One volume, one leak, one decaying mode

A model NF₃ delivery line is isolated at p₀ = 3 bar. Outside, the pressure is pₐ = 1 bar. All pressures are absolute. The gas is ideal and isothermal, and it fills a fixed volume V. It leaves through one capillary of radius r and length L in steady, laminar, no-slip flow without inertia or end losses. The gas stored in the capillary is left out of the balance.

Step 1. The leak law

Let P(x) be the pressure along the capillary, and let Q be pressure times volume flow, positive outward. Poiseuille's law with constant viscosity η gives

Q = −(πr⁴/8η) P dP/dx.

Pause and predict: will Q follow p − pₐ or p² − pₐ²?

In steady isothermal flow Q is the same at every x. Integrating from P = p at the inlet to P = pₐ at the outlet gives

Q = πr⁴(p² − pₐ²)/(16ηL).

The squares come from the factor P. With V dp/dt = −Q,

dp/dt = −k(p² − pₐ²), k = πr⁴/(16ηLV).

Step 2. Find the mode

Pause and predict: which combination of p and pₐ decays as a pure exponential from the start?

Try u = (p − pₐ)/(p + pₐ). Since du/dp = 2pₐ/(p + pₐ)²,

du/dt = −2kpₐ u, so u = u₀ exp(−2kpₐt), u₀ = (p₀ − pₐ)/(p₀ + pₐ).

Solving for the pressure gives

p = pₐ(1 + u)/(1 − u).

Step 3. Compare with the general curve

For p₀ > pₐ the general statement is

p = pₐ coth[kpₐt + arcoth(p₀/pₐ)].

Call the bracket z. Because arcoth y = ½ ln[(y + 1)/(y − 1)] for y > 1, exp(−2z) = u. Because coth z = (1 + e⁻²ᶻ)/(1 − e⁻²ᶻ), the two curves are identical.

Step 4. Put in numbers

Take assumed values V = 200 cm³, r = 10 µm, L = 10 mm and η = 2 × 10⁻⁵ Pa s. Then k = 4.91 × 10⁻¹¹ Pa⁻¹ s⁻¹, and the time constant τ = 1/(2kpₐ) is 1.02 × 10⁵ s.

Pause and predict: does the excess p − pₐ halve before or after τ ln 2?

Before. The excess decays at the relative rate k(p + pₐ), which is larger than 2kpₐ while p > pₐ. Here u falls from 1/2 to 1/3, so the halving time is τ ln(3/2) = 4.13 × 10⁴ s, against τ ln 2 = 7.06 × 10⁴ s.

Step 5. Approach ambient

Pause and predict: is the amplitude of the late exponential p₀ − pₐ?

No. The excess is 2pₐu/(1 − u), which tends to 2pₐu as u → 0. Hence

p − pₐ → 2pₐu₀ exp(−2kpₐt).

The rate is 2kpₐ, but the amplitude is 2pₐ(p₀ − pₐ)/(p₀ + pₐ), here half the initial excess. Compare the full curve with this late law:

t = 0: full 3 bar; late law 2.0000 bar
t = τ: full 1.4508 bar; late law 1.3679 bar
t = 3τ: full 1.0511 bar; late law 1.0498 bar

The late law underestimates the excess by the fraction u, so this relative gap decays at the same rate 2kpₐ.

The excess p − pₐ is plotted on a logarithmic scale against t/τ, for p₀ = 3 bar and pₐ = 1 bar. The full curve starts together with the exponential of amplitude p₀ − pₐ, falls more steeply at first, and then approaches the late law, which runs parallel to that exponential but lower.

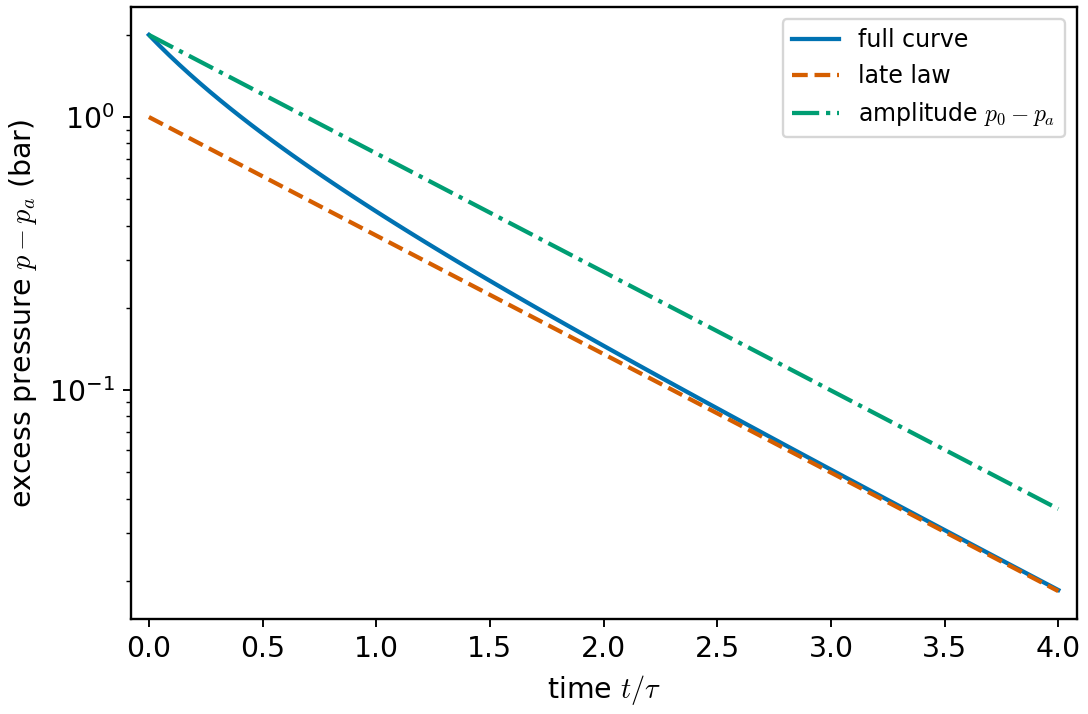

